# Which share of the saddle motion belongs to the copper atom?

A copper atom in silicon migrates by jumps over saddle points of the potential energy. Replace it by a heavier isotope and the jump rate falls. The seven problems below show that one number fixes the fall: the copper atom's share of the kinetic energy in the unstable mode at the saddle. Cover each solution, write down your prediction, then read on.

**Premises and conventions.** The nuclei move classically. The potential energy $V$ does not depend on isotope masses. Near the well and near the saddle, $V$ is expanded to second order, with symmetric force-constant matrices $K_0$ (well) and $K_s$ (saddle). The outer crystal is clamped, so neither matrix has a zero eigenvalue. $K_0$ has positive eigenvalues, and $K_s$ has one negative eigenvalue. The diagonal matrix $M$ holds the masses of the $N$ moving coordinates, and $m$ is the mass of the jumping atom. The barrier is $\Delta V$, and $\beta=1/(k_BT)$. The rate $\Gamma$ counts jumps per unit time out of one well through one given saddle.

## Problem 1. Count the crossings

Use mass-weighted coordinates $q=M^{1/2}x$, with $x$ the displacements. The well has angular frequencies $\omega_1,\dots,\omega_N$. The saddle has stable angular frequencies $\omega'_1,\dots,\omega'_{N-1}$ and one unstable coordinate $q_u$ that obeys $\ddot q_u=\kappa^2q_u$ with $\kappa>0$. Assume thermal equilibrium in the well, and assume that a trajectory that has left the saddle region does not come straight back. Find $\Gamma$.

**Stop and predict.** Which frequencies will stand in the numerator, and which in the denominator?

### Solution

Take the plane $q_u=0$ as the border between the wells. A trajectory that starts on it with velocity $v>0$ follows

$$q_u(t)=\frac{v}{\kappa}\sinh\kappa t ,$$

which does not return to zero within the harmonic region. Each forward crossing therefore counts as one jump.

In mass-weighted coordinates the kinetic energy is $\tfrac12\sum_i\dot q_i^2$. The mean forward velocity, with backward velocities counted as zero, is

$$\sqrt{\frac{\beta}{2\pi}}\int_0^\infty v\,e^{-\beta v^2/2}\,dv=\frac{1}{\sqrt{2\pi\beta}} .$$

The rate is this velocity times the probability density for being on the plane. That density is a ratio of two Gaussian integrals:

$$\frac{e^{-\beta\Delta V}\,(2\pi/\beta)^{(N-1)/2}\big/\prod_j\omega'_j}{(2\pi/\beta)^{N/2}\big/\prod_i\omega_i}
=\sqrt{\frac{\beta}{2\pi}}\;\frac{\prod_i\omega_i}{\prod_j\omega'_j}\;e^{-\beta\Delta V}.$$

The product of the two factors is Vineyard's rate,

$$\boxed{\Gamma=\frac{1}{2\pi}\,\frac{\prod_{i=1}^{N}\omega_i}{\prod_{j=1}^{N-1}\omega'_j}\;e^{-\beta\Delta V}}$$

The well frequencies stand on top and the stable saddle frequencies below. The unstable rate $\kappa$ is not visible yet.

## Problem 2. Find the hidden unstable frequency

Rewrite $\Gamma$ so that its dependence on the masses is concentrated in one factor.

**Stop and predict.** If the jumping atom becomes heavier, the product of the well frequencies changes. Does this change survive in the ratio of two isotopes' rates?

### Solution

The squared frequencies in the well are the eigenvalues of $M^{-1/2}K_0M^{-1/2}$. Their product is the determinant:

$$\prod_{i=1}^N\omega_i^2=\frac{\det K_0}{\det M}.$$

At the saddle the eigenvalues are $-\kappa^2$ and the $\omega_j'^2$, so

$$\kappa^2\prod_{j=1}^{N-1}\omega_j'^2=\frac{|\det K_s|}{\det M}.$$

Divide the first equation by the second. The factor $\det M$ cancels, because the same $N$ coordinates move in the well and at the saddle:

$$\frac{\prod_i\omega_i}{\prod_j\omega'_j}=\kappa\,\sqrt{\frac{\det K_0}{|\det K_s|}} .$$

The rate becomes

$$\Gamma=\frac{\kappa}{2\pi}\sqrt{\frac{\det K_0}{|\det K_s|}}\;e^{-\beta\Delta V}.$$

The square root and the exponential contain no mass. For isotopes 1 and 2 of the jumping atom at the same temperature,

$$\boxed{\frac{\Gamma_1}{\Gamma_2}=\frac{\kappa_1}{\kappa_2}}$$

The change in the well frequencies does not survive: the stable saddle frequencies compensate it, up to the factor $\kappa$. The temperature has dropped out as well.

## Problem 3. Let the mass change a little

The unstable mode has the displacement pattern $u$, defined by

$$\left(K_s+\kappa^2M\right)u=0 .$$

Let $u_J$ be the part of $u$ that belongs to the jumping atom (up to three Cartesian components). Find $d\ln\Gamma/d\ln m$.

**Stop and predict.** A particle alone on a fixed barrier has $\kappa\propto m^{-1/2}$. If other atoms take part in the motion, should the exponent be larger or smaller in magnitude?

### Solution

Differentiate the mode equation with respect to $m$, with a prime for $d/dm$:

$$\left(K_s+\kappa^2M\right)u'+\left(2\kappa\kappa'M+\kappa^2M'\right)u=0 .$$

Multiply from the left by $u^{T}$. The first term vanishes, because $K_s+\kappa^2M$ is symmetric and gives zero on $u$. The unknown change of the mode pattern thus drops out. The matrix $M'$ has ones at the jumping atom's coordinates and zeros elsewhere, so $u^TM'u=|u_J|^2$. What remains is

$$2\kappa'\,u^TMu+\kappa\,|u_J|^2=0
\quad\Longrightarrow\quad
\frac{d\ln\kappa}{d\ln m}=-\frac12\,\frac{m|u_J|^2}{u^TMu}.$$

Now read the fraction. In the unstable mode the displacements are $u\,f(t)$, where $f$ combines $e^{\kappa t}$ and $e^{-\kappa t}$. The total kinetic energy is $\tfrac12\dot f^2\,u^TMu$, and the jumping atom carries $\tfrac12\dot f^2\,m|u_J|^2$. Their ratio does not depend on time:

$$\Delta K=\frac{m|u_J|^2}{u^TMu},\qquad 0\le\Delta K\le1 .$$

With Problem 2,

$$\boxed{\frac{d\ln\Gamma}{d\ln m}=-\frac{\Delta K}{2}}$$

Partners in the motion can reduce the magnitude of the exponent below $\tfrac12$, and they cannot raise it.

The same derivation holds for the mass of any other atom, with that atom's own share. The shares add up to one, so the exponents of all moving atoms add up to $-\tfrac12$.

## Problem 4. From a derivative to two real isotopes

Isotopes differ by a finite mass step. Let $m_1<m_2$ and $s=\ln(m_2/m_1)$. Express $\Gamma_1/\Gamma_2$ through $\Delta K$, and find the limit for close masses of the isotope parameter

$$E=\frac{\Gamma_1/\Gamma_2-1}{\sqrt{m_2/m_1}-1}.$$

**Stop and predict.** At which mass between $m_1$ and $m_2$ would you evaluate $\Delta K$ if you may do so once?

### Solution

Integrate the result of Problem 3 over $\ln m$:

$$\ln\frac{\Gamma_1}{\Gamma_2}=\frac12\int_{\ln m_1}^{\ln m_2}\Delta K\;d\ln m .$$

Since $0\le\Delta K\le1$, the ratio lies between $1$ and $\sqrt{m_2/m_1}$.

Expand $\Delta K$ about the midpoint of the interval in $\ln m$, which is the geometric mean $\bar m=\sqrt{m_1m_2}$. The linear term integrates to zero by symmetry, so

$$\ln\frac{\Gamma_1}{\Gamma_2}=\frac{s}{2}\,\Delta K(\bar m)+O(s^3).$$

Evaluating $\Delta K$ once, at the geometric mean, thus leaves an error of order $s^3$.

For the isotope parameter, insert this into the definition:

$$E=\frac{e^{s\Delta K/2+O(s^3)}-1}{e^{s/2}-1}\;\longrightarrow\;\Delta K\qquad(s\to0).$$

The isotope parameter of two close masses therefore gives the kinetic-energy share directly.

## Problem 5. Build a saddle for copper in silicon

Consider a model saddle: the copper atom sits at the centre of a ring of six silicon atoms and moves by $x$ along the ring axis. Ring atom $i$ moves by $y_i$ parallel to the axis. All other motions are taken as stable and uncoupled from these. The energy relative to the saddle is

$$V=\frac k2\sum_{i=1}^6y_i^2-\frac g{12}\sum_{i=1}^6(x-y_i)^2,\qquad g,k>0 .$$

The constant $k$ anchors each ring atom to the clamped crystal. The constant $g$ is the downward curvature that copper feels when the ring is held fixed. Reduce the seven coordinates to the ones that matter, and state when there is one unstable mode.

**Stop and predict.** Which combination of the six $y_i$ can the copper atom push?

### Solution

Split $y_i=y+\eta_i$, where $y$ is the mean and $\sum_i\eta_i=0$. The cross terms vanish in both sums:

$$V=\tfrac12Sy^2-\tfrac12g(x-y)^2+\tfrac12\left(k-\tfrac g6\right)\sum_i\eta_i^2,\qquad S=6k .$$

With $m_S$ for the mass of a silicon atom, the kinetic energy splits in the same way, and the mean motion carries the mass $M_r=6m_S$. Copper pushes the mean displacement $y$ and nothing else.

The $\eta_i$ are stable if $6k>g$. For $(x,y)$ the force-constant matrix is

$$\begin{pmatrix}-g&g\\ g&S-g\end{pmatrix},\qquad \det=-gS<0 ,$$

which has one negative and one positive eigenvalue. So $6k>g$ guarantees one unstable mode in the whole model.

## Problem 6. Solve the unstable mode

Find $\kappa$, the ratio $r=y/x$ and $\Delta K$.

**Stop and predict.** Copper slides forward. Does the ring follow it or recoil? And does a yielding ring make $\kappa$ larger or smaller than the fixed-ring value $\sqrt{g/m}$?

### Solution

With $w=\kappa^2$, the mode equation reads

$$(mw-g)\,x+g\,y=0,\qquad g\,x+(M_rw+S-g)\,y=0 .$$

A nonzero solution requires $(mw-g)(M_rw+S-g)=g^2$, or

$$mM_r\,w^2+\left[m(S-g)-gM_r\right]w-gS=0 .$$

The product of the roots is negative, so one root is positive:

$$\boxed{\kappa^2=\frac{gM_r-m(S-g)+\sqrt{\left[gM_r-m(S-g)\right]^2+4mM_rgS}}{2mM_r}}$$

The two mode equations give two forms of the displacement ratio:

$$r=1-\frac{m\kappa^2}{g}=-\frac{g}{S-g+M_r\kappa^2}.$$

For $S>g$ the second form is negative: the ring recoils. The first form then says $m\kappa^2=g(1-r)>g$. The recoil increases the relative displacement $x-y$, and with it the push on copper, so $\kappa$ exceeds the fixed-ring value.

The kinetic-energy share of copper is

$$\boxed{\Delta K=\frac{m}{m+M_rr^2}}$$

The yielding ring thus raises $\kappa$ but weakens its dependence on the copper mass. In the stiff limit $k\to\infty$, $|r|<g/(S-g)$ tends to zero and $\Delta K$ tends to one.

## Problem 7. Apply it to copper isotopes during drive-in

Take the two isotopes $^{63}$Cu and $^{65}$Cu, with masses $m_1$ = 62.93 amu and $m_2$ = 64.93 amu, and silicon atoms of mass 28.09 amu. The model parameters are an assumed curvature $g$ = 20 N/m and an assumed anchor stiffness $k$ = 25 N/m. They satisfy $6k>g$.

Find $\Delta K$, the ratio of the diffusion coefficients, and the ratio of the penetration depths after the same time at the same temperature. Assume that copper moves by independent jumps of length $d$ between equivalent sites, that each site has $z$ equivalent saddles, that the jump vectors from a site sum to zero, and that copper is not trapped. The surface concentration is held constant, and the wafer is thick enough to count as half-infinite.

**Stop and predict.** By what power of the mass ratio do the depths differ?

### Solution

**The mode.** The formulas of Problem 6 give:

| Isotope | $\kappa$ in s$^{-1}$ | $y/x$ | $\Delta K$ |
|---|---|---|---|
| $^{63}$Cu | 1.455 × 10¹³ | −0.1057 | 0.9710 |
| $^{65}$Cu | 1.433 × 10¹³ | −0.1067 | 0.9713 |

At the geometric mean mass, $\Delta K$ = 0.9711. The remaining share, 0.0289, belongs to the recoiling silicon ring.

The plot below shows $\Delta K(\bar m)$ against the anchor stiffness $k$, with $g$ held at 20 N/m and the masses as given above. The share rises steeply while the anchors are soft, then levels off towards the fixed-ring value 1. At the assumed $k$ = 25 N/m, marked by the vertical line, most of this rise is already complete.

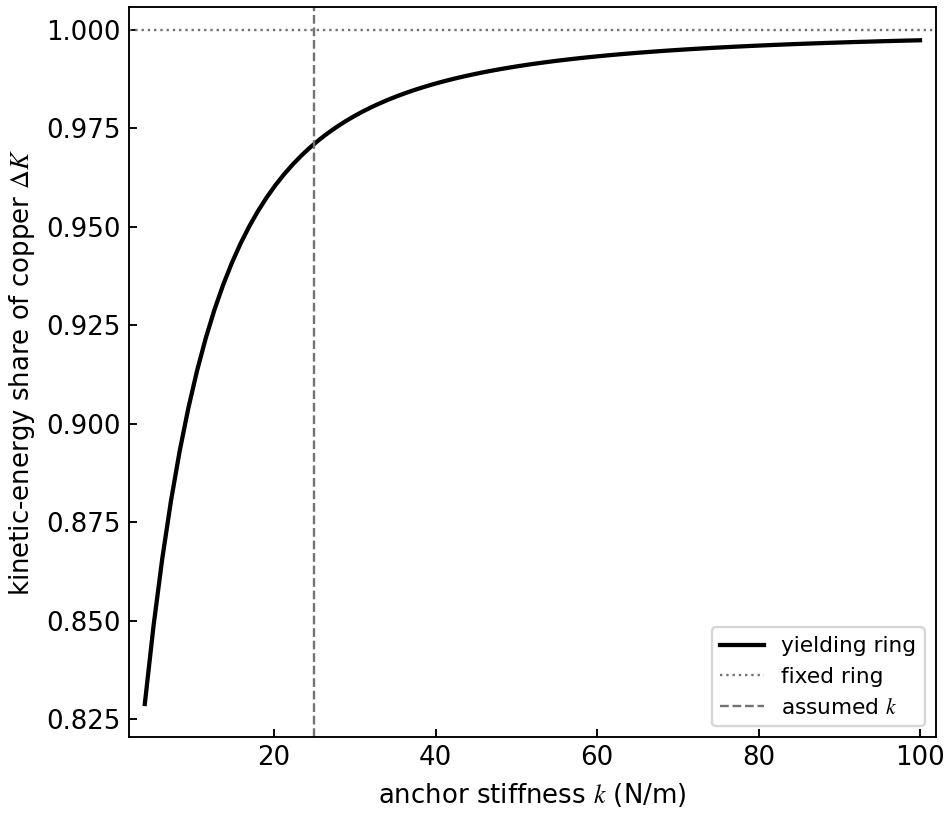

**The diffusion coefficient.** Independent jumps with zero mean displacement give $D=z\Gamma d^2/6$. Since $z$ and $d$ are the same for both isotopes,

$$\frac{D_1}{D_2}=\frac{\Gamma_1}{\Gamma_2}=\frac{\kappa_1}{\kappa_2}.$$

The table's unrounded values give $D_1/D_2$ = 1.0153. The lighter isotope diffuses faster by 1.53 %. A fixed ring, with $\Delta K=1$, would give 1.58 %.

**Check with the share.** The midpoint rule of Problem 4 predicts

$$\frac{D_1}{D_2}\approx\left(\frac{m_2}{m_1}\right)^{\Delta K(\bar m)/2},$$

which gives 1.0153. The isotope parameter computed from the two values of $\kappa$ is $E$ = 0.9709. It agrees with $\Delta K(\bar m)$ to better than one part in a thousand.

**The depth.** For constant surface concentration $c_s$, the diffusion equation has the solution

$$\frac{c(\ell,t)}{c_s}=\operatorname{erfc}\frac{\ell}{2\sqrt{Dt}},$$

where $\ell$ is the depth. A fixed fraction $c/c_s$ is reached at a depth proportional to $\sqrt{Dt}$. Hence

$$\frac{\ell_1}{\ell_2}=\sqrt{\frac{D_1}{D_2}}\approx\left(\frac{m_2}{m_1}\right)^{\Delta K(\bar m)/4}.$$

The lighter isotope reaches the given fraction at a depth larger by 0.762 %. The power of the mass ratio is $\Delta K/4$: one factor $\tfrac12$ comes from the jump rate, the other from the diffusion profile.

**One last prediction.** Keep the copper isotope and make all six ring atoms slightly heavier by the same factor. What happens to $\Gamma$? By the sum rule of Problem 3, the ring's exponent is $-(1-\Delta K)/2$, which equals −0.0144 at the mean copper mass. The rate falls here too, with an exponent whose magnitude is half the kinetic-energy share that copper leaves to silicon.

These numbers belong to the model with its assumed $g$ and $k$. The relation $d\ln\Gamma/d\ln m=-\Delta K/2$ rests on the premises stated at the start and the assumptions of Problem 1, and needs neither parameter.